A monovalent ion sits at the centre of a spherical water cluster in vacuum. In a dielectric-continuum model with a gradual surface, its energy lies above the value in unbounded water, because the outer water is missing. The plot follows this error as the cluster grows, and it also contains a length: how far the effective dielectric surface lies outside the nominal radius $R$.

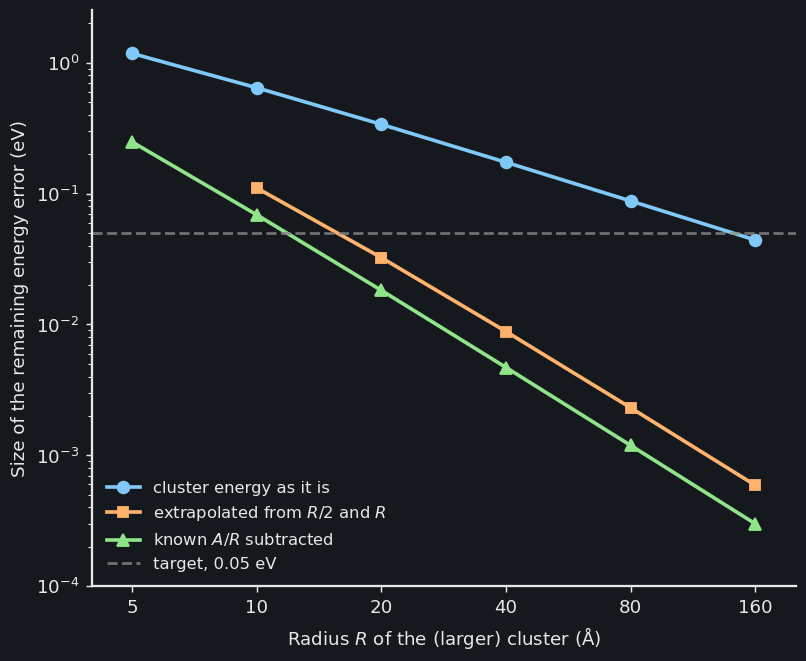

Both axes are logarithmic. Radius runs from 5 to 160 Å in doublings; the size of the error runs upward, in eV. Three descending, nearly straight lines cross the plot.

- **Light blue circles**, the untreated cluster energy, lie highest. They start near 1.2 eV and dip below the dashed horizontal target, 0.05 eV, only at the last point.
- **Light green triangles**, with the sharp-surface term $A/R$ subtracted ($A$ is a known constant), start near 0.25 eV and fall about twice as steeply, to 0.0003 eV.
- **Orange squares**, extrapolated from clusters of radius $R/2$ and $R$, begin at 10 Å, near 0.11 eV. They run just above the green line and almost parallel to it.

Each doubling of $R$ roughly halves the blue error but cuts the other two to nearly a quarter. Blue and green therefore draw apart, and their separation yields the hidden length.

Replace the gradual surface by a sharp one at $R+\delta$. The blue error is then $A/(R+\delta)$. Subtracting $A/R$ removes too much, by

$$
\frac{A}{R}-\frac{A}{R+\delta}=\frac{\delta}{R}\,\frac{A}{R+\delta}.
$$

The green error is thus the blue one times $\delta/R$, so

$$
\delta\approx R\,\frac{\text{green}}{\text{blue}}.
$$

At 40 Å the readings are about 0.0047 and 0.17 eV, which give $\delta\approx1.1$ Å. Repeat this at 5 Å: the ratio is far larger, yet the length hardly changes. One shift of atomic size accounts for the green line across the whole plot. Its value belongs to the model's smooth permittivity profile, which is only a rough picture of a real water surface.